# Spin-orbit entangled $j=1/2$ and $j=3/2$ states of the $t_{2g}$ shell

## Premises and conventions

A single ion sits in an octahedron of ligands whose fourfold axes are $x$, $y$ and $z$. Angular momenta are in units of $\hbar$. The results hold under five premises.

1. The orbitals are pure $d$ orbitals with a common radial function. The $t_{2g}$ orbitals $|yz\rangle$, $|zx\rangle$, $|xy\rangle$ are the polynomials $yz$, $zx$, $xy$ times one and the same real function of $r$. The $e_g$ orbitals, built on $x^2-y^2$ and $3z^2-r^2$, are empty, and the Hamiltonian and the moment are projected on the $t_{2g}$ shell.
2. Each electron has the spin-orbit energy $\lambda\,\mathbf L\cdot\mathbf s$ with $\lambda>0$.
3. A tetragonal field places the $xy$ electron level an energy $\Delta$ above the $yz$ and $zx$ levels. Either sign of $\Delta$ is allowed, and $\Delta=0$ is the cubic limit.
4. The Coulomb repulsion between electrons is independent of spin and invariant under rotations.
5. A magnetic field adds $\mu_B\mathbf B\cdot\mathbf M$, where $\mathbf M=\mathbf L+2\mathbf S$ is summed over the electrons and the spin $g$ factor is set to 2. The magnetic moment is $-\mu_B\mathbf M$. The energy $\mu_BB$ is small compared with the gap above the ground level.

## Statement

**(a) Effective orbital momentum.** Within the $t_{2g}$ shell $\mathbf L=-\mathbf l$, where $\mathbf l$ is an angular momentum with $l=1$.

**(b) Cubic levels.** For $\Delta=0$ the eigenstates of $\mathbf j=\mathbf l+\mathbf s$ form a one-electron quartet, $j=3/2$, at $-\lambda/2$ and a doublet, $j=1/2$, at $+\lambda$. The splitting is $3\lambda/2$. The ground level is the quartet for $d^1$ and the doublet for $d^5$.

**(c) The $d^5$ doublet.** In the basis $|l_z,s_z\rangle$ of the single hole, the ground doublet for any $\Delta$ is

$$
\begin{aligned}
|\Psi_+\rangle&=\sin a\,|0,\uparrow\rangle-\cos a\,|{+1},\downarrow\rangle,\\
|\Psi_-\rangle&=\cos a\,|{-1},\uparrow\rangle-\sin a\,|0,\downarrow\rangle,
\end{aligned}
\tag{1}
$$

with

$$
\tan 2a=\frac{2\sqrt2\,\lambda}{\lambda-2\Delta},\qquad 0<a<\frac{\pi}{2}.
\tag{2}
$$

**(d) Moment of the doublet.** Let $\boldsymbol\tau$ be half the Pauli matrices in the basis (1). Within the doublet $M_z=g_\parallel\tau_z$ and $M_{x,y}=g_\perp\tau_{x,y}$, where

$$
g_\parallel=-(1+3\cos2a),\qquad
g_\perp=-\left(1-\cos2a+\sqrt2\,\sin2a\right).
\tag{3}
$$

In the cubic limit $g_\parallel=g_\perp=-2$, so $|g|=2$. The orbital moment is then parallel to the spin moment and twice as large.

**(e) Moment of the quartet.** All matrix elements of $\mathbf M$ within the cubic quartet vanish. The $d^1$ ground level therefore has no Zeeman splitting of first order in $B$.

## Proof

### 1. Projection of the orbital angular momentum

The operator $L_z=-i(x\,\partial_y-y\,\partial_x)$ commutes with any function of $r$, so it suffices to apply it to the polynomials:

$$
L_z\,(yz)=-i\,zx,\qquad L_z\,(zx)=i\,yz,\qquad L_z\,(xy)=-i\,(x^2-y^2).
$$

The last result is an $e_g$ function, which the projection removes. The cyclic permutation $x\to y\to z\to x$ gives the action of $L_x$ and $L_y$. Call the orbitals $yz$, $zx$, $xy$ in this order $|e_1\rangle$, $|e_2\rangle$, $|e_3\rangle$. With the Levi-Civita symbol $\epsilon_{k\mu\nu}$ the projected matrices are

$$
\langle e_\mu|L_k|e_\nu\rangle=i\,\epsilon_{k\mu\nu}=-(l_k)_{\mu\nu},
\qquad (l_k)_{\mu\nu}\equiv-i\,\epsilon_{k\mu\nu}.
\tag{4}
$$

Multiplying the matrices gives $l_xl_y=-|e_2\rangle\langle e_1|$ and $l_yl_x=-|e_1\rangle\langle e_2|$. Their difference is $[l_x,l_y]=il_z$, and the other two commutators follow by cyclic permutation. Likewise $l_k^2=1-|e_k\rangle\langle e_k|$, whose sum over $k$ is $\mathbf l^2=2$. Hence $\mathbf l$ is an angular momentum with $l=1$, which proves (a).

The eigenstates of $l_z$ are chosen as

$$
|0\rangle=|xy\rangle,\qquad
|{\pm1}\rangle=\mp\frac{|yz\rangle\pm i\,|zx\rangle}{\sqrt2}.
\tag{5}
$$

With these phases the ladder operators $l_\pm=l_x\pm il_y$ obey $l_\pm|0\rangle=\sqrt2\,|{\pm1}\rangle$ and $l_\pm|{\mp1}\rangle=\sqrt2\,|0\rangle$.

### 2. One electron

The projection acts on the orbital factor of a state and leaves the spin untouched, so $\lambda\,\mathbf L\cdot\mathbf s$ becomes $-\lambda\,\mathbf l\cdot\mathbf s$. The operator $l_z^2$ equals 0 on $xy$ and 1 on $yz$ and $zx$. With the $xy$ level as the zero of energy, premises 2 and 3 give the one-electron Hamiltonian

$$
h=-\lambda\,\mathbf l\cdot\mathbf s-\Delta\,l_z^2 .
\tag{6}
$$

Adding $l=1$ and $s=1/2$ yields $j=3/2$ with four states and $j=1/2$ with two. Squaring $\mathbf j=\mathbf l+\mathbf s$ gives

$$
\mathbf l\cdot\mathbf s=\frac12\left[j(j+1)-2-\frac34\right]=
\begin{cases}+\tfrac12,& j=\tfrac32,\\ -1,& j=\tfrac12.\end{cases}
\tag{7}
$$

For $\Delta=0$ the quartet thus lies at $-\lambda/2$ and the doublet at $+\lambda$. The splitting is $3\lambda/2$, and a single electron has the quartet as its ground level.

### 3. Five electrons as one hole

Let $c_p$ annihilate an electron in one of the six spin-orbitals $|e_\mu\rangle|s_z\rangle$, and let $|F\rangle$ be the filled shell. The six states $c_p|F\rangle$ span the five-electron space. A one-electron matrix $A$ defines the operator $\hat A=\sum_{m,n}A_{mn}c_m^\dagger c_n$. Using $c_m^\dagger c_n=\delta_{mn}-c_nc_m^\dagger$ and $c_m^\dagger|F\rangle=0$, we find

$$
\langle F|c_p^\dagger\,\hat A\,c_q|F\rangle=\delta_{pq}\operatorname{tr}A-A_{qp}.
\tag{8}
$$

In the five-electron space $\hat A$ is therefore represented by $\operatorname{tr}A-A^{T}$.

The transpose is removed by a change of basis. The matrices (4) are antisymmetric, so $\mathbf l^{T}=-\mathbf l$. The unitary matrix $U=\sigma_y$, a Pauli matrix acting on the spin index, satisfies $U^\dagger\mathbf s^{T}U=-\mathbf s$ and commutes with $\mathbf l$. The map $A\to U^\dagger A^{T}U$ thus reverses $\mathbf l$ and $\mathbf s$, while it preserves the products $\mathbf l\cdot\mathbf s$ and $l_z^2$.

For the traceless matrices $\mathbf l$ and $\mathbf s$, this reversal cancels the minus sign in (8). For $h$ the minus sign survives, and the trace is $-4\Delta$. After this constant is dropped, the five-electron operators in the new basis are

$$
\mathbf L=-\mathbf l,\qquad \mathbf S=\mathbf s,\qquad
H=\lambda\,\mathbf l\cdot\mathbf s+\Delta\,l_z^2 .
\tag{9}
$$

All $d^5$ kets refer to this basis. Since $U$ does not act on the orbital index, the labels $yz$, $zx$, $xy$ name the orbital that holds the hole.

The three orbital states of the hole carry the irreducible representation $T_{2g}$ of the cubic group. By premise 4 the Coulomb repulsion commutes with this group and with the spin, so by Schur's lemma it is a constant on all six states and can be dropped too.

For $\Delta=0$, equations (7) and (9) put the $d^5$ doublet at $-\lambda$ and the quartet at $+\lambda/2$. This completes the proof of (b).

### 4. The doublet in a tetragonal field

Write $\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12(l_+s_-+l_-s_+)$. Each term of $H$ then commutes with $j_z$, and $H$ separates into blocks of fixed $j_z$. The states $|{+1},\uparrow\rangle$ and $|{-1},\downarrow\rangle$, with $j_z=\pm3/2$, are blocks by themselves and have the energy

$$
E_1=\frac{\lambda}{2}+\Delta .
$$

The block $j_z=1/2$ has the basis $|0,\uparrow\rangle$, $|{+1},\downarrow\rangle$, and the block $j_z=-1/2$ has the basis $|0,\downarrow\rangle$, $|{-1},\uparrow\rangle$. Both have the matrix

$$
\begin{pmatrix}0&\lambda/\sqrt2\\ \lambda/\sqrt2&\Delta-\lambda/2\end{pmatrix}
=\frac{2\Delta-\lambda}{4}+\frac R4
\begin{pmatrix}\cos2a&\sin2a\\ \sin2a&-\cos2a\end{pmatrix},
\tag{10}
$$

where comparison of the entries fixes

$$
R\cos2a=\lambda-2\Delta,\qquad R\sin2a=2\sqrt2\,\lambda,\qquad
R=\sqrt{(\lambda-2\Delta)^2+8\lambda^2}.
\tag{11}
$$

The ratio of the first two relations is (2). Because $\lambda>0$, the angle $2a$ can be taken between $0$ and $\pi$, which selects the branch of the tangent.

By the addition theorems for sine and cosine, the last matrix in (10) has the eigenvector $(\sin a,-\cos a)$ with eigenvalue $-1$ and the eigenvector $(\cos a,\sin a)$ with eigenvalue $+1$. The corresponding energies are

$$
E_0=\frac{2\Delta-\lambda-R}{4},\qquad E_2=\frac{2\Delta-\lambda+R}{4},
$$

so that

$$
E_1-E_0=\frac{3\lambda+2\Delta+R}{4},\qquad E_2-E_0=\frac R2 .
\tag{12}
$$

Since $R>\lambda-2\Delta$, the first difference exceeds $\lambda$, and the second is positive as well. Hence $E_0$ is the ground level for every $\Delta$. Its eigenvectors in the two blocks are the states (1), with the overall sign of $|\Psi_-\rangle$ chosen as written there. This proves (c).

Each state in (1) pairs two orthogonal orbitals with opposite spins. Tracing over the orbital leaves a spin density matrix with eigenvalues $\sin^2a$ and $\cos^2a$. Both are nonzero for $0<a<\pi/2$, so neither state is a product of an orbital and a spin state: spin and orbital are entangled.

By (5), $\sin^2a$ is also the probability that the hole occupies $xy$. In the cubic limit $R=3\lambda$, so $\cos2a=1/3$, $\sin^2a=1/3$ and $\cos^2a=2/3$. The hole is then shared equally among the three orbitals:

$$
|\Psi_+\rangle=\frac{|xy,\uparrow\rangle+|yz,\downarrow\rangle+i\,|zx,\downarrow\rangle}{\sqrt3}.
$$

### 5. The $g$ factors of the doublet

By (4) and (9), $\mathbf M=2\mathbf s-\mathbf l$ for both $d^1$ and $d^5$. The component $M_z$ commutes with $j_z$ and is therefore diagonal in the doublet. From (1),

$$
\langle\Psi_\pm|l_z|\Psi_\pm\rangle=\pm\cos^2a,\qquad
\langle\Psi_\pm|2s_z|\Psi_\pm\rangle=\mp\cos2a .
\tag{13}
$$

Equating the expectation value of $M_z$ to $\pm g_\parallel/2$ gives $g_\parallel=-2\cos2a-2\cos^2a=-(1+3\cos2a)$.

The component $M_+=2s_+-l_+$ raises $j_z$ by one, so within the doublet it takes $|\Psi_-\rangle$ to $|\Psi_+\rangle$. Its two parts act as

$$
s_+|\Psi_-\rangle=-\sin a\,|0,\uparrow\rangle,\qquad
l_+|\Psi_-\rangle=\sqrt2\cos a\,|0,\uparrow\rangle-\sqrt2\sin a\,|{+1},\downarrow\rangle .
$$

Their overlaps with $|\Psi_+\rangle$ are $-\sin^2a$ and $\sqrt2\sin2a$. Since $\langle\Psi_+|\tau_+|\Psi_-\rangle=1$, it follows that $g_\perp=-2\sin^2a-\sqrt2\sin2a$, which is the second formula in (3).

In the cubic limit $\cos2a=1/3$ and $\sin2a=2\sqrt2/3$, and both $g$ factors equal $-2$. The two overlaps then add up to $\langle\Psi_+|j_+|\Psi_-\rangle=1$, so the phases in (1) make $\boldsymbol\tau$ equal to $\mathbf j$. The negative sign of $g$ means that the moment $-\mu_B\mathbf M$ is parallel to $\mathbf j$.

In the cubic state $|\Psi_+\rangle$, equation (13) gives the orbital moment $-\mu_B\langle L_z\rangle=\tfrac23\mu_B$ and the spin moment $-2\mu_B\langle S_z\rangle=\tfrac13\mu_B$. They are parallel, stand in the ratio two to one and add up to $\mu_B$. This proves (d).

To first order in $\Delta/\lambda$, equation (11) gives $\cos2a=\tfrac13-\tfrac{16}{27}\Delta/\lambda$ and $\sin2a=\tfrac{2\sqrt2}{3}+\tfrac{4\sqrt2}{27}\Delta/\lambda$. To the same order,

$$
g_\parallel=-2+\frac{16\Delta}{9\lambda},\qquad g_\perp=-2-\frac{8\Delta}{9\lambda}.
\tag{14}
$$

### 6. The moment of the quartet

Both $\mathbf l$ and $\mathbf s$ are vector operators with respect to $\mathbf j$. By the projection theorem, a vector operator $\mathbf V$ acts within a multiplet of given $j$ as $\mathbf j\,\langle\mathbf j\cdot\mathbf V\rangle/[j(j+1)]$. Here $\mathbf j\cdot\mathbf l=2+\mathbf l\cdot\mathbf s$ and $\mathbf j\cdot\mathbf s=\tfrac34+\mathbf l\cdot\mathbf s$. Inserting (7) gives:

| Multiplet | $\mathbf L=-\mathbf l$ | $2\mathbf S$ | $\mathbf M$ |
|---|---|---|---|
| $j=1/2$ | $-\tfrac43\,\mathbf j$ | $-\tfrac23\,\mathbf j$ | $-2\,\mathbf j$ |
| $j=3/2$ | $-\tfrac23\,\mathbf j$ | $+\tfrac23\,\mathbf j$ | $0$ |

The first row reproduces the cubic limit of (d). In the second row the orbital and spin parts cancel, which proves (e).

The moment still connects the two multiplets. The quartet state with $j_z=1/2$ is $\cos a\,|0,\uparrow\rangle+\sin a\,|{+1},\downarrow\rangle$ at the cubic value of $a$. The matrix element of $M_z=3s_z-j_z$ between this state and $|\Psi_+\rangle$ is $3\sin a\cos a=\sqrt2$, and the block $j_z=-1/2$ gives the same value. For $\mathbf B$ along $z$, second-order perturbation theory shifts the lower state of each block by

$$
\delta E=-\frac{2(\mu_BB)^2}{3\lambda/2}=-\frac{4(\mu_BB)^2}{3\lambda}.
\tag{15}
$$

This shift applies to both states of the $d^5$ doublet and to the $j_z=\pm1/2$ states of the $d^1$ quartet. The $j_z=\pm3/2$ states are eigenstates of $M_z$ with eigenvalue zero and stay unshifted.

## Numerical illustration: a model of Ir$^{4+}$ in cubic K$_2$IrCl$_6$

With the formal charges K$^+$ and Cl$^-$, neutrality requires Ir$^{4+}$. Removing four of the nine valence electrons of iridium leaves $d^5$. We model this ion in a regular chloride octahedron by premises 1 to 5, with $\Delta=0$ and an assumed coupling $\lambda$ = 0.4 eV. All numbers below belong to this model.

The quartet lies $3\lambda/2$ = 600 meV above the ground doublet. In zero field its Boltzmann population is $2w/(1+2w)$ with $w=\exp(-3\lambda/2k_BT)$, which is 1.7 × 10⁻¹⁰ at $T$ = 300 K. The state $|\Psi_+\rangle$ carries an orbital moment of 0.667 $\mu_B$ and a spin moment of 0.333 $\mu_B$.

At $B$ = 10 T the energy $\mu_BB$ is less than a hundredth of the gap, as premise 5 requires. The doublet splits by $2\mu_BB$ = 1.16 meV, and by (15) its centre moves down by 0.00112 meV.

The table compares the cubic ion with the same ion in an assumed tetragonal field of magnitude 40 meV, using (3), (11) and (12).

| Quantity | $\Delta<0$ | Cubic | $\Delta>0$ |
|---|---|---|---|
| $a$ in degrees | 33.5 | 35.3 | 37.1 |
| $xy$ hole weight $\sin^2a$ | 0.305 | 0.333 | 0.364 |
| $E_1-E_0$ in meV | 587 | 600 | 614 |
| $E_2-E_0$ in meV | 614 | 600 | 588 |
| $g_\parallel$ | -2.17 | -2.00 | -1.82 |
| $g_\perp$ | -1.91 | -2.00 | -2.09 |

The tetragonal field splits the quartet into two doublets. A positive $\Delta$ moves the hole toward the $xy$ orbital and gives $|g_\parallel|<2<|g_\perp|$, while a negative $\Delta$ reverses both inequalities, in agreement with the signs in (14).

The two $g$ factors of the $d^5$ doublet cross at $-2$ in the cubic limit and move apart in opposite directions, $g_\parallel$ initially twice as fast as $g_\perp$. The figure shows the exact results (3), which depend only on $\Delta/\lambda$, together with the first-order lines (14). These lines are accurate for $|\Delta|\ll\lambda$, but they depart visibly from the curves by $|\Delta|=\lambda$, and the exact $g_\parallel$ changes sign at $\Delta=\lambda$.

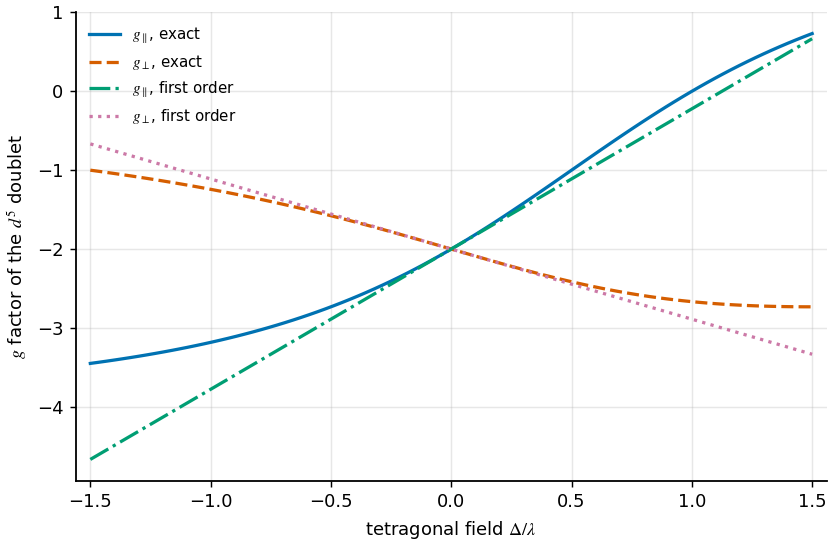

